\section*{Mean blue shift of an on-pixel interference filter under a cone of light}

\textbf{Question.} I am modelling a near-infrared pixel with a silicon and silica interference filter on top. At normal incidence the passband is centred at $\lambda_0 = 850$ nm. For a plane wave arriving from air at angle $\theta$ to the normal, I take the centre to be
\begin{equation}
\lambda(\theta)=\lambda_0\sqrt{1-\frac{\sin^2\theta}{n_{\rm eff}^2}},
\label{eq:law}
\end{equation}
with an assumed effective index $n_{\rm eff}=2.8$. The lens delivers a cone of uniform radiance, with its axis along the normal and half-angle $\Theta=0.2$ rad.

I averaged the small-angle form of this law with equal weight for every $\theta$ between $0$ and $\Theta$, and found a mean shift of $-\lambda_0\Theta^2/(6n_{\rm eff}^2)$. A colleague gets $-\lambda_0\Theta^2/(4n_{\rm eff}^2)$. Which is right, and over what range are the centres spread?

\section*{Answer}

Your colleague is right. Uniform radiance does not give equal power to equal steps of $\theta$. It gives equal power to equal steps of $\sin^2\theta$, and that turns the $1/6$ into $1/4$. The centres spread over $\lambda_0\Theta^2/(2n_{\rm eff}^2)$, twice the mean shift. Here is the full derivation.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The filter is plane and laterally uniform. Angles are measured in air, whose index is set to 1. The centre follows \eqref{eq:law} for both polarisations, with a constant $n_{\rm eff}>1$.
\item The radiance $L$ is the same for all directions with $0\le\theta\le\Theta<\pi/2$ and all azimuths, and is zero outside this cone. Powers from different directions add.
\item Tilting moves the passband without changing its shape. The transmittance is $T(\lambda,\theta)=g\bigl(\lambda-\lambda(\theta)\bigr)$, where $g\ge 0$ vanishes for $|x|>b$, with $b<\lambda(\Theta)$. Its area $G=\int g\,dx$ is positive, and its centroid is at zero, $\int x\,g\,dx=0$. So ``centre'' means the centroid of the passband at one angle.
\end{enumerate}

A shift is negative when it goes towards shorter wavelengths. The spread $S$ is the full range of the centres, $S=\lambda_0-\lambda(\Theta)$.

\subsection*{Step 1: how much power arrives at each angle}

By the definition of radiance, an area $A$ of the filter receives from the solid angle $d\Omega$ the power $dP=L\,A\cos\theta\,d\Omega$. The cosine is the projection of the area onto the beam direction. With $d\Omega=\sin\theta\,d\theta\,d\varphi$, integration over the azimuth gives
\begin{equation}
dP=2\pi L A\,\sin\theta\cos\theta\,d\theta,
\qquad
P=\pi L A\sin^2\Theta .
\end{equation}
The fraction of the power between $\theta$ and $\theta+d\theta$ is therefore
\begin{equation}
p(\theta)\,d\theta=\frac{2\sin\theta\cos\theta}{\sin^2\Theta}\,d\theta .
\end{equation}
Now put $u=\sin^2\theta$, so that $du=2\sin\theta\cos\theta\,d\theta$. The fraction becomes
\begin{equation}
p(\theta)\,d\theta=\frac{du}{U},\qquad 0\le u\le U=\sin^2\Theta .
\label{eq:uniform}
\end{equation}
The power is uniformly distributed in $u$. Angle brackets below denote the average with this weight.

\subsection*{Step 2: the mean of the centres}

In terms of $u$ the centre is $\lambda_0\sqrt{1-u/n_{\rm eff}^2}$. Since
\begin{equation}
\frac{d}{du}\left[-\frac{2n_{\rm eff}^2}{3}\left(1-\frac{u}{n_{\rm eff}^2}\right)^{3/2}\right]
=\sqrt{1-\frac{u}{n_{\rm eff}^2}},
\end{equation}
the average over the cone is elementary. With the abbreviation $X=\sin^2\Theta/n_{\rm eff}^2$,
\begin{equation}
\langle\lambda\rangle
=\frac{\lambda_0}{U}\int_0^U\sqrt{1-\frac{u}{n_{\rm eff}^2}}\,du
=\frac{2\lambda_0}{3X}\left[1-(1-X)^{3/2}\right].
\label{eq:mean}
\end{equation}
No small-angle step has been used so far.

\subsection*{Step 3: the mean of the centres is the centroid of the passband}

The cone-averaged transmittance is the transmitted power divided by the incident power at each wavelength:
\begin{equation}
\bar T(\lambda)=\int_0^\Theta p(\theta)\,g\bigl(\lambda-\lambda(\theta)\bigr)\,d\theta .
\end{equation}
Integrate over a wavelength interval that contains all the shifted profiles, and exchange the order of integration. This is allowed because the integrand is non-negative and its integral is finite. With $x=\lambda-\lambda(\theta)$,
\begin{equation}
\int\bar T\,d\lambda=G,
\qquad
\int\lambda\,\bar T\,d\lambda
=\int_0^\Theta p(\theta)\int\bigl[\lambda(\theta)+x\bigr]g(x)\,dx\,d\theta
=G\,\langle\lambda\rangle .
\end{equation}
The term in $x$ drops out because $g$ has its centroid at zero. The centroid of $\bar T$ is thus $\langle\lambda\rangle$, whatever the shape of $g$ within premise 3. A detection efficiency that depends on neither angle nor wavelength cancels in the ratio, so the pixel response has the same centroid.

\subsection*{Step 4: the spread of the centres}

The law \eqref{eq:law} decreases steadily from $\theta=0$ to $\theta=\Theta$, so the centres fill the interval from $\lambda(\Theta)$ to $\lambda_0$. Its length is
\begin{equation}
S=\lambda_0\left[1-\sqrt{1-X}\right].
\label{eq:spread}
\end{equation}
To see how the power is distributed in this interval, invert the law: $u=n_{\rm eff}^2(1-\lambda^2/\lambda_0^2)$. Then \eqref{eq:uniform} gives the fraction of power per unit centre wavelength,
\begin{equation}
q(\lambda)=\frac{1}{U}\left|\frac{du}{d\lambda}\right|
=\frac{2n_{\rm eff}^2\,\lambda}{U\lambda_0^2},
\qquad \lambda(\Theta)\le\lambda\le\lambda_0 .
\end{equation}
The ratio of $q$ at the two ends is $\lambda(\Theta)/\lambda_0=\sqrt{1-X}$, which tends to 1 as $\Theta\to0$. In this limit the centres are uniformly distributed over $S$, and their mean lies halfway along it.

The spread also broadens the passband. Write $\lambda-\langle\lambda\rangle=x+[\lambda(\theta)-\langle\lambda\rangle]$, square it and average. The cross term vanishes, again because $\int x\,g\,dx=0$. The variance of $\bar T$ is therefore
\begin{equation}
\sigma^2=\sigma_g^2+\sigma_c^2,
\qquad
\sigma_c^2=\langle\lambda^2\rangle-\langle\lambda\rangle^2,
\qquad
\langle\lambda^2\rangle=\lambda_0^2\left(1-\frac{X}{2}\right),
\label{eq:var}
\end{equation}
where $\sigma_g^2=\int x^2g\,dx/G$ is the variance of the passband at a single angle.

\subsection*{Step 5: small half-angle}

Expand the bracket in \eqref{eq:mean} for small $X$:
\begin{equation}
1-(1-X)^{3/2}=\frac{3X}{2}-\frac{3X^2}{8}-\frac{X^3}{16}+O(X^4).
\end{equation}
Multiplication by $2/(3X)$ gives
\begin{equation}
\frac{\langle\lambda\rangle}{\lambda_0}=1-\frac{X}{4}-\frac{X^2}{24}+O(X^3).
\label{eq:meanX}
\end{equation}
Next insert $\sin^2\Theta=\Theta^2-\Theta^4/3+O(\Theta^6)$ into $X$, at fixed $n_{\rm eff}$. The mean shift is
\begin{equation}
\langle\lambda\rangle-\lambda_0
=-\frac{\lambda_0\Theta^2}{4n_{\rm eff}^2}
\left[1-\Theta^2\left(\frac13-\frac{1}{6n_{\rm eff}^2}\right)+O(\Theta^4)\right].
\label{eq:shift}
\end{equation}
In the same way, $1-\sqrt{1-X}=X/2+X^2/8+O(X^3)$ turns \eqref{eq:spread} into
\begin{equation}
S=\frac{\lambda_0\Theta^2}{2n_{\rm eff}^2}
\left[1-\Theta^2\left(\frac13-\frac{1}{4n_{\rm eff}^2}\right)+O(\Theta^4)\right].
\label{eq:spreadsmall}
\end{equation}
To leading order, then,
\begin{equation}
\boxed{\;\langle\lambda\rangle-\lambda_0\simeq-\frac{\lambda_0\Theta^2}{4n_{\rm eff}^2},
\qquad
S\simeq\frac{\lambda_0\Theta^2}{2n_{\rm eff}^2}\;}
\label{eq:result}
\end{equation}
with $\Theta$ in radians.

For the broadening, insert \eqref{eq:meanX} into \eqref{eq:var}. The terms linear in $X$ cancel, leaving $\sigma_c^2=\lambda_0^2X^2/48+O(X^3)$. Hence
\begin{equation}
\sigma_c\simeq\frac{\lambda_0\Theta^2}{4\sqrt3\,n_{\rm eff}^2}=\frac{S}{\sqrt{12}},
\end{equation}
which is the standard deviation of a uniform distribution of width $S$, as Step 4 requires.

\subsection*{Where the factor 1/6 came from}

For small angles the shift of a single direction is $-\lambda_0\theta^2/(2n_{\rm eff}^2)$, so everything hangs on the mean of $\theta^2$. The two weights give
\begin{equation}
\frac1\Theta\int_0^\Theta\theta^2\,d\theta=\frac{\Theta^2}{3},
\qquad
\frac{2}{\Theta^2}\int_0^\Theta\theta^2\,\theta\,d\theta=\frac{\Theta^2}{2}.
\end{equation}
The first is your average. The second contains the extra factor $\theta$, the small-angle form of $\sin\theta\cos\theta$: a ring of directions at larger $\theta$ covers more solid angle and carries more power. Half of $\Theta^2/3$ is your $1/6$, and half of $\Theta^2/2$ is the $1/4$.

\subsection*{Your filter in numbers}

Take your model values: $\lambda_0=850$ nm, the assumed $n_{\rm eff}=2.8$, and $\Theta=0.2$ rad, which is 11.5 degrees. Equation \eqref{eq:result} gives
\begin{equation}
\langle\lambda\rangle-\lambda_0\simeq-1.08\ \mathrm{nm},
\qquad
S\simeq 2.17\ \mathrm{nm}.
\end{equation}
The formulas without the small-angle step, \eqref{eq:mean} and \eqref{eq:spread}, give a mean shift of $-1.07$ nm and a spread of 2.14 nm. The leading-order shift is thus too large in magnitude by 1.3 per cent. The mean passband of this model filter sits at 848.93 nm, and the centres contribute a standard deviation $\sigma_c=0.618$ nm to its width.

The plot below shows the mean shift from \eqref{eq:mean} against the half-angle, together with the small-angle forms with factors 1/4 and 1/6, for $\lambda_0=850$ nm and $n_{\rm eff}=2.8$. The full mean follows the 1/4 form at small $\Theta$ and falls slightly short of it in wider cones, while the 1/6 form gives too small a shift throughout. The centres fill the range between zero shift and the lowest curve, $-S$, and their mean lies about halfway along it.

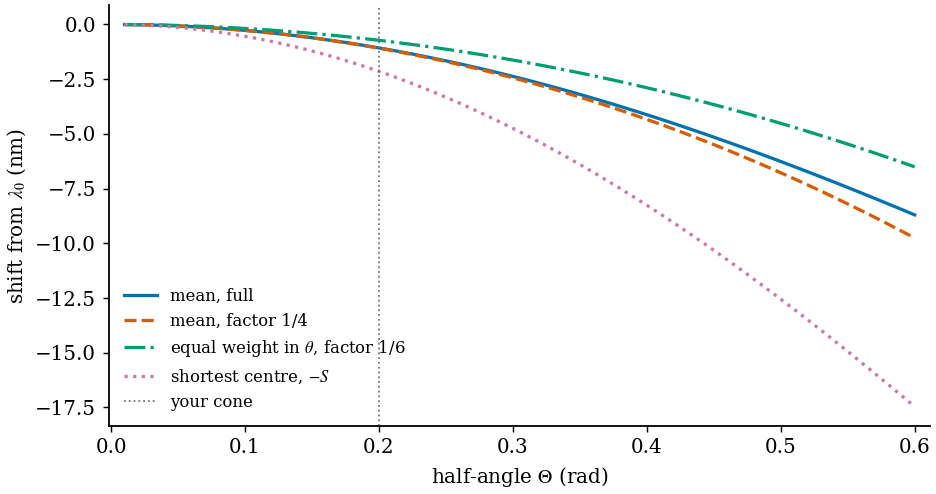

